\section*{A wrong attempt at the thickness limit}

\textbf{Student.} You marked my limit on the thickness of an absorbing immersion fluid as wrong, but I can defend each line of it.

\textbf{Lecturer.} One line is wrong, and so is the answer that follows from it. State the premises first, then run the wrong attempt as you wrote it.

\textbf{Student.} The fluid is a homogeneous, non-magnetic, plane-parallel layer of thickness $d$ between the flat last surface of the lens and the wafer. Its refractive index is $n$. Its Napierian absorption coefficient $a$ is defined by the loss of the power $\Phi$ of a ray along its path $s$,
\begin{equation}
\frac{\mathrm{d}\Phi}{\mathrm{d}s}=-a\,\Phi .
\label{eq:def}
\end{equation}
Light of vacuum wavelength $\lambda$ crosses the layer once. Reflections at the two faces are left out of the model, and the lens is ideal. A point of the pupil at normalised radius $\rho$, which runs from 0 at the centre to 1 at the edge, sends a plane wave through the fluid at an angle $\theta$ to the axis, with
\begin{equation}
n\sin\theta=\mathrm{NA}\,\rho ,\qquad 0<\mathrm{NA}<n .
\label{eq:angle}
\end{equation}
The pupil function $P(\rho)$ is the factor by which the fluid multiplies the complex amplitude of that wave. I take the propagation phase as compensated by the lens, so $P$ is real and positive. Its variation with $\rho$ is the apodisation. The requirement is that the edge-to-centre intensity ratio $R$ must not fall below a set value $T_r$:
\begin{equation}
R=\frac{|P(1)|^2}{|P(0)|^2}\ge T_r ,\qquad 0<T_r<1 .
\label{eq:spec}
\end{equation}

\textbf{Lecturer.} Agreed. And the numbers?

\textbf{Student.} The conditions are $\lambda=193$~nm, $\mathrm{NA}=1.2$ and $T_r=0.98$. The fluid is a model standing in for oxygenated water, with an assumed $a=0.12$~cm$^{-1}$ and an assumed $n=1.44$, so the thicknesses we find belong to that model. The edge ray travels at $\theta_m=56.4^\circ$. Its path exceeds that of the axial ray by $g\,d$, where
\begin{equation}
g=\frac{1}{\cos\theta_m}-1=\frac{1}{\sqrt{1-\mathrm{NA}^2/n^2}}-1=0.809 .
\label{eq:g}
\end{equation}
Now the attempt. A ray at angle $\theta$ covers the path $d/\cos\theta$, so integrating Eq.~\eqref{eq:def} gives the transmission
\begin{equation}
T(\rho)=\exp\!\left(-\frac{a d}{\cos\theta}\right).
\label{eq:T}
\end{equation}
The pupil function describes what the fluid transmits, so I put the transmission into the pupil. I give these lines the subscript w, since you call them wrong:
\begin{equation}
P_{\mathrm w}(\rho)=T(\rho)=\exp\!\left(-\frac{a d}{\cos\theta}\right)
\qquad\text{(wrong)}.
\label{eq:Pw}
\end{equation}
Intensity is the squared modulus of amplitude, so
\begin{equation}
R_{\mathrm w}=\frac{|P_{\mathrm w}(1)|^2}{|P_{\mathrm w}(0)|^2}=\exp(-2agd)
\qquad\text{(wrong)}.
\label{eq:Rw}
\end{equation}
I demand $R_{\mathrm w}\ge T_r$, take logarithms and obtain
\begin{equation}
d\le d_{\mathrm w}=\frac{\ln(1/T_r)}{2ag}=1.04\ \text{mm}
\qquad\text{(wrong)}.
\label{eq:dw}
\end{equation}
That is a length. It grows when the fluid absorbs less or the aperture shrinks, and it goes to zero as $T_r$ approaches 1. What more should it do?

\section*{The symptom}

\textbf{Lecturer.} Any positive multiple of your answer passes those checks, so they cannot test its numerical factor. Count the power instead. Send unit power along one ray. How much does the fluid absorb?

\textbf{Student.} By Eq.~\eqref{eq:def} each element of path takes $a\Phi\,\mathrm{d}s$, so the absorbed fraction is
\begin{equation}
A=\int_0^{d/\cos\theta} a\,e^{-as}\,\mathrm{d}s=1-T .
\label{eq:A}
\end{equation}

\textbf{Lecturer.} Your pupil delivers the fraction $|P_{\mathrm w}|^2=T^2$ to the wafer. The model has no reflection, so the absorbed and delivered fractions must add up to 1. Yours add up to
\begin{equation}
A+|P_{\mathrm w}|^2=1-T+T^2=1-T(1-T)<1 .
\label{eq:balance}
\end{equation}
Take the axial ray at your own thickness $d_{\mathrm w}$. The fluid absorbs 1.24\,\% of the power and your pupil delivers 97.53\,\%. The remaining 1.23\,\% is neither absorbed nor delivered. That missing power is the symptom.

\textbf{Student.} It is a small part of the beam. Why should it matter?

\textbf{Lecturer.} Because the limit is set by the loss, and the missing power is nearly as large as the whole absorbed power: their ratio is $T$. You can see the same fault by recovering the absorption coefficient from your pupil. On the axis,
\begin{equation}
-\frac{1}{d}\ln|P_{\mathrm w}(0)|^2=2a .
\label{eq:recover}
\end{equation}
You put in a fluid with coefficient $a$, and your pupil describes one with coefficient $2a$.

\textbf{Student.} But the requirement is a ratio. Whatever I did at the centre I also did at the edge, so it should cancel.

\textbf{Lecturer.} A common factor cancels in a ratio. A common power does not, because $T(1)^2/T(0)^2$ is the square of $T(1)/T(0)$. Test it without any pupil function. At a true limit the requirement holds with equality, so put $d_{\mathrm w}$ straight into Eq.~\eqref{eq:T} and compare the powers of the two rays.

\textbf{Student.} I get
\begin{equation}
\left.\frac{T(1)}{T(0)}\right|_{d=d_{\mathrm w}}=\exp(-agd_{\mathrm w})=\sqrt{T_r}=0.9899,
\label{eq:back}
\end{equation}
where I should have recovered $T_r=0.98$. So my answer disagrees with the absorption law I started from.

\section*{The faulty line}

\textbf{Lecturer.} Then find where the two part company. Equation~\eqref{eq:T} follows from the definition of $a$, and Eqs.~\eqref{eq:Rw} and \eqref{eq:dw} follow by correct algebra from the line before them. The faulty line is Eq.~\eqref{eq:Pw}. Its left side is a ratio of amplitudes and its right side is a ratio of powers. You applied the intensity transmission to the pupil amplitude without a square root, and then squared a quantity that was already quadratic in the field.

\textbf{Student.} Could I not declare $a$ to be the decay constant of the amplitude? Then Eq.~\eqref{eq:Pw} would be right.

\textbf{Lecturer.} You may define an amplitude coefficient $a_E$ by letting the field decay as $\exp(-a_E s)$. The power then decays as $\exp(-2a_E s)$, and Eq.~\eqref{eq:def} forces $a_E=a/2$. Your formulas hold with $a_E$ in place of $a$, but you inserted the number that belongs to $a$. A change of convention has to change the number along with the symbol.

\section*{The mended derivation}

\textbf{Student.} I am not ready to take a square root just to balance the books. Equation~\eqref{eq:T} is a ray argument, and the image is formed by waves. How do I know that the amplitude of an oblique wave decays with the same $1/\cos\theta$?

\textbf{Lecturer.} Derive it from the wave equation. Let $z$ point along the axis into the fluid, take the time dependence $e^{-i\omega t}$, and write the complex index as $n+i\kappa$ with $\kappa>0$. With $k_0=2\pi/\lambda$, a plane wave in the fluid is
\begin{equation}
E=E_0\exp\!\left[ik_0\,\mathrm{NA}\,\rho\,x+ik_0(u+iv)z\right].
\label{eq:wave}
\end{equation}
The transverse wave number is real, because the lens is lossless and the flat interface conserves that component. For a wave that advances and decays along $z$, both $u$ and $v$ are positive. The Helmholtz equation requires
\begin{equation}
(u+iv)^2=(n+i\kappa)^2-\mathrm{NA}^2\rho^2 .
\label{eq:helm}
\end{equation}
Separate the real and imaginary parts, keeping Eq.~\eqref{eq:angle} as the definition of $\theta$.

\textbf{Student.} They are
\begin{equation}
u^2-v^2=n^2\cos^2\theta-\kappa^2 ,\qquad uv=n\kappa .
\label{eq:parts}
\end{equation}
The second makes $v$ of first order in $\kappa$, so $v^2$ and $\kappa^2$ in the first are of second order. Dropping them gives
\begin{equation}
u=n\cos\theta ,\qquad v=\frac{\kappa}{\cos\theta} .
\label{eq:uv}
\end{equation}
The dropped terms are small beside $n^2\cos^2\theta$ across the whole pupil provided $\kappa\ll n\cos^2\theta_m$. So the amplitude falls as $\exp(-k_0\kappa z/\cos\theta)$, and the obliquity factor does come out of the wave equation.

\textbf{Lecturer.} Now connect $\kappa$ with $a$. The electric and magnetic fields both carry the factor $\exp(-k_0vz)$. The time-averaged Poynting vector is bilinear in them, so it carries $\exp(-2k_0vz)$ for either polarisation. On the axis $v=\kappa$, and comparison with Eq.~\eqref{eq:def} gives
\begin{equation}
a=2k_0\kappa=\frac{4\pi\kappa}{\lambda} .
\label{eq:kappa}
\end{equation}
For our model $\kappa=1.84 \times 10^{-7}$, while $n\cos^2\theta_m=0.440$, so your condition is met.

\textbf{Student.} The flux through a plane of constant $z$ also contains a projection factor $\cos\theta$. Does that not add to the apodisation?

\textbf{Lecturer.} The wave has the same direction where it enters the layer and where it leaves, so that factor cancels in its transmission. What remains follows from Eqs.~\eqref{eq:uv} and \eqref{eq:kappa}:
\begin{equation}
P(\rho)=\exp(-k_0vd)=\exp\!\left(-\frac{ad}{2\cos\theta}\right)=\sqrt{T(\rho)} .
\label{eq:P}
\end{equation}
This replaces the faulty line. Finish from here.

\textbf{Student.} Now $A+|P|^2=(1-T)+T=1$, so the power balances. The transmission falls steadily with $\rho$, which makes the edge the dimmest part of the pupil, and
\begin{equation}
R=\frac{T(1)}{T(0)}=\exp(-agd) .
\label{eq:R}
\end{equation}
The requirement $R\ge T_r$ becomes $agd\le\ln(1/T_r)$, that is,
\begin{equation}
d\le d_{\max}=\frac{\ln(1/T_r)}{a\left[\dfrac{1}{\sqrt{1-\mathrm{NA}^2/n^2}}-1\right]} .
\label{eq:dmax}
\end{equation}

\textbf{Lecturer.} That is the limit, for a single pass through a homogeneous plane layer without reflections, with $\mathrm{NA}<n$ and $\kappa\ll n\cos^2\theta_m$.

\section*{The size of the error}

\textbf{Student.} With our numbers $d_{\max}=2.08$~mm, against my $d_{\mathrm w}=1.04$~mm. Comparing Eqs.~\eqref{eq:dw} and \eqref{eq:dmax},
\begin{equation}
d_{\mathrm w}=\tfrac12\,d_{\max} ,
\label{eq:half}
\end{equation}
whatever the values of $a$, $n$, $\mathrm{NA}$ and $T_r$ within those premises. I was short by 1.04~mm. Still, I erred on the safe side: each layer that I accept does meet the requirement.

\textbf{Lecturer.} It does, but you reject each layer between $d_{\mathrm w}$ and $d_{\max}$, although those meet it too. Take a trial layer of $d=1.5$~mm and work it both ways.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity for the trial layer & Wrong pupil & Mended pupil \\
\hline
Power transmission at the centre & 0.9646 & 0.9822 \\
Power transmission at the edge & 0.9369 & 0.9680 \\
Edge-to-centre intensity ratio & 0.9713 & 0.9855 \\
Requirement $R\ge T_r$ & fails & passes \\
Largest admissible $a$ (cm$^{-1}$) & 0.0832 & 0.166 \\
\hline
\end{tabular}
\end{center}

You would report an edge deficit $1-R_{\mathrm w}$ of 2.87\,\% where the model has 1.45\,\%. Since $R_{\mathrm w}=R^2$, you overstate it by the factor
\begin{equation}
\frac{1-R^2}{1-R}=1+R=1.99 .
\label{eq:over}
\end{equation}
The last row solves the same inequality for $a$ at fixed $d$. Your version halves the admissible absorption, and so it turns down a fluid that serves.

\textbf{Student.} One more objection. The image comes from interference between the centre and the edge of the pupil, and an interference term is linear in the edge amplitude. Does the image not respond to $\sqrt R$ after all, and not to $R$?

\textbf{Lecturer.} It contains both. Take a grating under coherent axial illumination, with the zero order at the centre of the pupil and the two first orders just inside the edge. Let the electric field lie along the lines, so that the three waves add as scalars. Call their real amplitudes at the wafer, without absorption, $c_0$ for the zero order and $c_1$ for each first order. With $K=k_0\,\mathrm{NA}$ and $t=P(1)/P(0)$, the image intensity is
\begin{equation}
\begin{split}
\frac{I(x)}{|P(0)|^2}&=\left(c_0+2c_1t\cos Kx\right)^2\\
&=c_0^2+2c_1^2t^2+4c_0c_1t\cos Kx+2c_1^2t^2\cos 2Kx .
\end{split}
\label{eq:image}
\end{equation}
Relative to the zero-order term, the fundamental is multiplied by $t=\sqrt R$ and the second harmonic by $t^2=R$. At $d=d_{\max}$ they are weakened by 1.01\,\% and 2.00\,\%. Your pupil has $t=R$, and at the same thickness it predicts 2.00\,\% and 3.96\,\%.

\textbf{Student.} Then suppose that I place the requirement on the fundamental, and ask for $t\ge T_r$. Would that rescue my number?

\textbf{Lecturer.} It moves the limit the other way. From $t=\exp(-agd/2)\ge T_r$ you get $d\le 2d_{\max}=4.16$~mm, which is four times your answer. That is the limit for a requirement on the amplitude ratio. For the requirement on the intensity ratio, Eq.~\eqref{eq:spec}, the model fluid may be up to 2.08~mm thick.

Each square root doubles the thickness at which a curve falls to $T_r=0.98$: your $R_{\mathrm w}=R^2$ gets there at $d_{\mathrm w}$, the intensity ratio $R$ at $d_{\max}$, and the amplitude ratio $t=\sqrt R$ at $2d_{\max}$. The plot shows these three edge-to-centre ratios against $d$ for $a=0.12$~cm$^{-1}$, $n=1.44$ and $\mathrm{NA}=1.2$. Between $d_{\mathrm w}$ and $d_{\max}$ your curve is already below $T_r$ while $R$ is still above it, and those are the layers you reject needlessly.

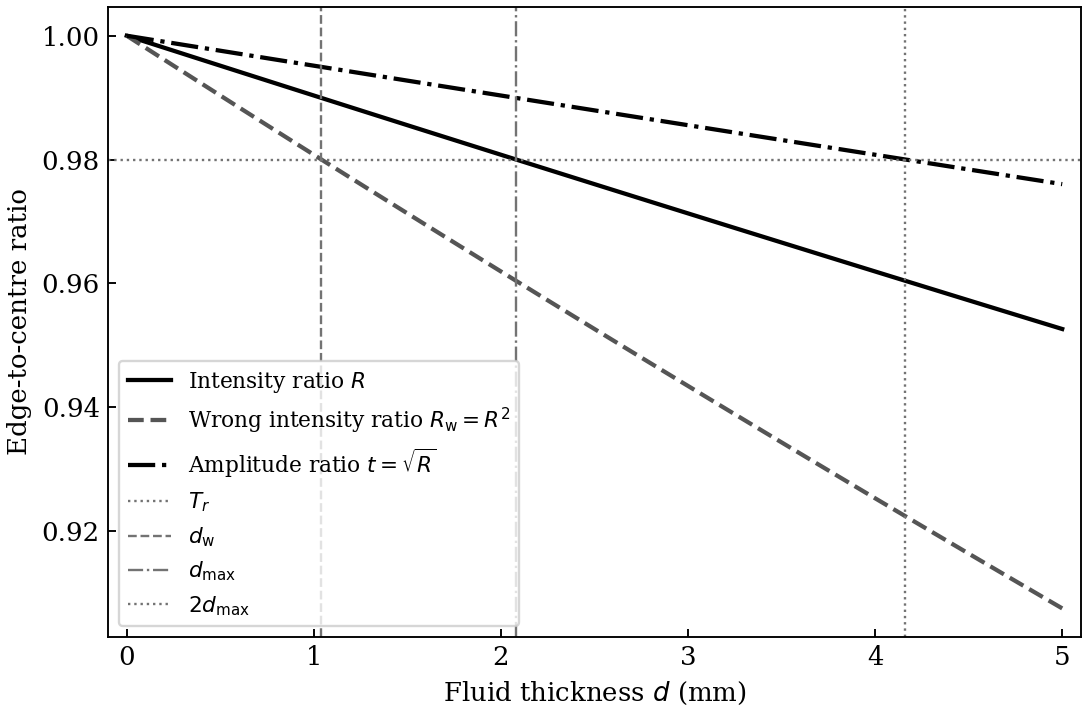

